Diffusion-limited growth in plug flow: how the profile responds to flow, gap, pressure and temperature

The question

SiCl₄ diluted in H₂ flows through a horizontal duct and grows silicon on the susceptor that forms its floor. In the base recipe the duct has height H = 2 cm and width W = 30 cm, the pressure is p = 100 kPa and the temperature is T = 1400 K. The total molar flow is N = 0.05 mol/s, and the inlet mole fraction of SiCl₄ is X = 0.005. The growth rate is read at three stations, x = 5, 25 and 50 cm from the leading edge of the susceptor.

Does the rate rise or fall at each station, and by how much, under each of the following changes? Each starts from the base recipe, with X and W held fixed.

1. The molar flow is multiplied by 1.25.
2. The ceiling is lowered to 0.8 of its height at the same molar flow.
3. The ceiling is lowered by the same factor, and the molar flow is cut so that the gas velocity stays the same.
4. The pressure is halved at the same molar flow.
5. The temperature is raised to 1500 K at the same molar flow.

The model

The results hold under these premises. The gas is ideal, at uniform temperature and pressure, with total molar density c = p/(RT), where R is the gas constant. It moves in steady plug flow with velocity U = N/(cWH), and nothing varies across the width. The SiCl₄, of molar concentration C and inlet value C₀ = Xc, is treated as a dilute tracer that does not alter the flow and does not react in the gas. It travels along the duct by convection and across it by diffusion; diffusion along the duct is left out. The susceptor, at y = 0, absorbs every SiCl₄ molecule that reaches it and keeps one silicon atom from each, with no etching. The ceiling, at y = H, is inert.

The diffusion coefficient has the assumed value D = 6 cm²/s in the base recipe and follows the assumed law D ∝ Tᵐ/p, with m = 1.75. The film has an assumed atom density ρ = 5 × 10²² cm⁻³, so a molar flux J gives a growth rate G = J·N_A/ρ, with N_A the Avogadro constant. All the numbers below belong to this model.

The growth profile

The balance between convection and diffusion is

U ∂C/∂x = D ∂²C/∂y²,   (1)

with C = C₀ at x = 0, C = 0 at y = 0 and ∂C/∂y = 0 at y = H.

The functions sin(kₙy), with kₙ = (2n+1)π/(2H) and n = 0, 1, 2, …, meet both wall conditions. By equation (1), each decays along the duct as exp(−Dkₙ²x/U). Expanding the uniform inlet concentration in these functions gives the coefficients 4C₀/[(2n+1)π], so

C = (4C₀/π) Σₙ sin(kₙy) exp(−Dkₙ²x/U)/(2n+1).

The deposition flux, counted positive toward the susceptor, is J = D ∂C/∂y at y = 0. The derivative brings down kₙ, which cancels the factor 1/(2n+1) and gives every mode the same weight:

J(x) = J₀ F(s),   F(s) = Σₙ exp[−(2n+1)²s],   s = x/L,   (2)

J₀ = 2DC₀/H,   L = 4UH²/(π²D).   (3)

Far downstream the term n = 0 dominates, and J approaches J₀ exp(−x/L). The decay length L is the distance the gas travels in the diffusion time 4H²/(π²D) of the slowest mode.

A change of recipe therefore acts through two quantities: it scales the height of the profile through J₀ and stretches it through L. In terms of the settings of the tool, equation (3) reads

J₀ = 2X(cD)/H,   L = 4NH/[π²W(cD)].   (4)

The product cD is independent of pressure and proportional to Tᵐ⁻¹.

Equation (4) gives WJ₀L = 8XN/π². Integrating equation (2) term by term, with Σₙ 1/(2n+1)² = π²/8, then gives the fraction of the SiCl₄ supply XN that has been deposited up to x:

η = 1 − (8/π²) Σₙ exp[−(2n+1)²s]/(2n+1)².   (5)

On an unlimited susceptor η tends to 1. At fixed supply the area under the whole profile is thus fixed, and a gain in one place requires a loss in another.

One exponent sets every sensitivity

Define the depletion exponent β as the percentage by which the flux falls for each percent of added distance:

β(s) = −d ln F/d ln s = s Σₙ (2n+1)² exp[−(2n+1)²s]/F(s).   (6)

Far downstream β approaches s. To find its behaviour near the inlet, put a = π²/(4s) and apply Poisson summation, followed by Gauss's product formula for the resulting theta series. With j = 1, 2, 3, …,

F(s) = (1/4)√(π/s) [1 + 2 Σⱼ (−1)ʲ exp(−j²a)] = (1/4)√(π/s) Πⱼ tanh(ja/2).   (7)

As s tends to zero the product tends to 1, and the flux approaches

J = C₀√[DU/(πx)].   (8)

The height H has dropped out: here the depleted layer, of thickness of order √(Dx/U), has not reached the ceiling. The logarithmic derivative of the product in equation (7) gives

β = 1/2 + Σⱼ ja/sinh(ja).   (9)

Every term of this sum is positive and grows with s. Hence β rises steadily from 1/2 at the leading edge and passes through 1 once. Solving β = 1 gives s* = 0.9973; call x* = s*L the neutral point.

At a fixed station, equation (2) gives d ln J = d ln J₀ + β d ln L. Inserting equation (4),

d ln J = d ln X + β d ln N + (β − 1) d ln H + (m − 1)(1 − β) d ln T.   (10)

For a finite change that multiplies J₀ by A and L by λ, holding β at its base value gives a quick estimate of the new flux J′:

J′/J ≈ A λ^β.   (11)

The base recipe has U = 97.0 cm/s, L = 26.2 cm and x* = 26.1 cm. Its stations are as follows.

x (cm) | s | β | G (nm/s)
5 | 0.191 | 0.500 | 31.5
25 | 0.954 | 0.958 | 12.0
50 | 1.908 | 1.908 | 4.61

The first station follows the inlet law (8), the second lies just upstream of the neutral point, and the third lies in the exponential tail.

Prediction by reasoning

Change 1, more flow. The gas reaches each station sooner and has lost less SiCl₄ on the way, so the rate should rise everywhere. J₀ is unchanged and L grows in proportion to N, which makes the sensitivity d ln J/d ln N equal to β. Near the inlet the rate goes as the square root of the flow, and the relative gain grows downstream. Equation (11) predicts factors of 1.118, 1.238 and 1.531 at the three stations.

Change 2, lower ceiling at the same flow. The gas speeds up, which by equation (8) raises the rate near the inlet. The supply is unchanged, so the tail must lose what the front gains. J₀ goes as 1/H and L as H, and the sensitivity to H is β − 1. A small reduction of the gap thus helps upstream of the neutral point and hurts downstream of it. The predicted factors are 1.118, 1.010 and 0.817.

Change 3, lower ceiling at the same velocity. Equation (8) now stays the same, so the first station should hardly respond. The thinner stream carries less SiCl₄ and runs out sooner. J₀ goes as 1/H and L as H², and the sensitivity to H is 2β − 1. This is positive by equation (9), so lowering the ceiling costs growth at every station. The predicted factors are 1.000, 0.815 and 0.534.

Change 4, half the pressure. D doubles, but C₀ is halved, so J₀ is unchanged. U doubles along with D, so L is unchanged too. The prediction is no response at any station.

Change 5, higher temperature. D rises as Tᵐ, C₀ falls as 1/T and U rises as T. The net effect is to multiply cD by 1.053, which raises J₀ and shortens L by that same factor. Heating therefore acts like a slight lowering of the ceiling at the same flow, with a gain at the front and a loss in the tail. The predicted factors are 1.026, 1.002 and 0.954.

Prediction by calculation

For a change of any size, equation (2) gives

J′/J = A F(s/λ)/F(s),   (12)

where s is the base value at the station. The table lists A, λ and this ratio, which is also the ratio of new to old growth rate.

Change | A | λ | at 5 cm | at 25 cm | at 50 cm
1, more flow | 1.000 | 1.250 | 1.118 | 1.212 | 1.465
2, lower ceiling, same flow | 1.250 | 0.800 | 1.118 | 0.984 | 0.776
3, lower ceiling, same velocity | 1.250 | 0.640 | 0.999 | 0.731 | 0.427
4, half the pressure | 1.000 | 1.000 | 1.000 | 1.000 | 1.000
5, higher temperature | 1.053 | 0.950 | 1.026 | 1.001 | 0.952

The calculation confirms the predicted signs with one exception: under change 2 the middle station loses, where the estimate gave a small gain. The reason is that β moves during the change. Integrating equation (6) along the change gives

ln(J′/J) = ln A + ∫ β(s e⁻ᵗ) dt, with t running from 0 to ln λ.   (13)

When L grows, β falls along the way and the gain from stretching is smaller than estimated. When L shrinks, β rises and the loss is larger than estimated. In both cases the estimate (11) is an upper bound on the true ratio (12).

Under change 2 the neutral point moves from 26.1 cm to 20.9 cm as the ceiling comes down. The middle station starts on the gaining side and ends on the losing side. Setting the ratio (12) equal to 1 shows that the old and new profiles cross at 23.3 cm, upstream of that station.

Only changes 2 and 5 turn from a gain at the front into a loss in the tail, and both do so upstream of the base neutral point x* = 26.1 cm. The curves show the ratio (12) along the susceptor for each of the five changes, starting from the base recipe with X and W held fixed; change 4 is the level line at 1. Near the inlet, where equation (8) holds, all the curves are flat, and farther downstream the gain from change 1 and the loss from change 3 grow steadily.

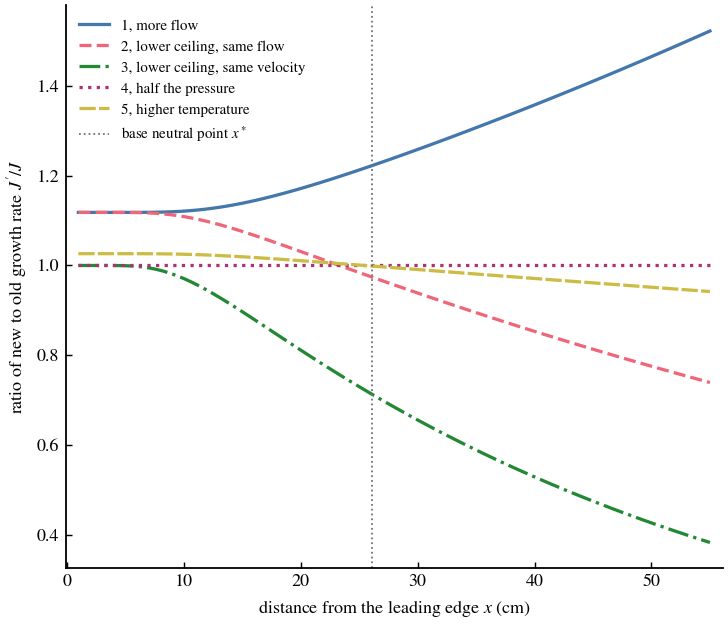

The null result of change 4 depends on what is held fixed. If the pressure is halved at the same velocity, N is halved too, so A = 1 and λ = 1/2. The rates are then multiplied by 0.705, 0.385 and 0.148.

Under change 5 the last station grows more slowly although the reactor is hotter. The model contains no etching, so this loss comes from the extra SiCl₄ consumed upstream.

Uniformity and precursor use

Take the ratio of the rate at the last station to that at the first as a measure of uniformity, and η at the last station as the precursor use. J₀ cancels from the first and is absent from the second, so for fixed stations both depend on L alone.

Case | L (cm) | last/first | η (%)
Base and change 4 | 26.2 | 0.146 | 88.0
Change 1 | 32.8 | 0.192 | 82.4
Change 2 | 21.0 | 0.102 | 92.5
Change 3 | 16.8 | 0.063 | 95.9
Change 5 | 24.9 | 0.136 | 89.1

A longer L lowers s, and with it β, at every position, so the profile becomes flatter. By equation (5) the same reduction of s lowers η. Within this model, any change of flow, gap or temperature that improves uniformity therefore leaves a larger fraction of the SiCl₄ unused. The mole fraction X enters J₀ and not L, so it sets the growth rate without affecting that trade.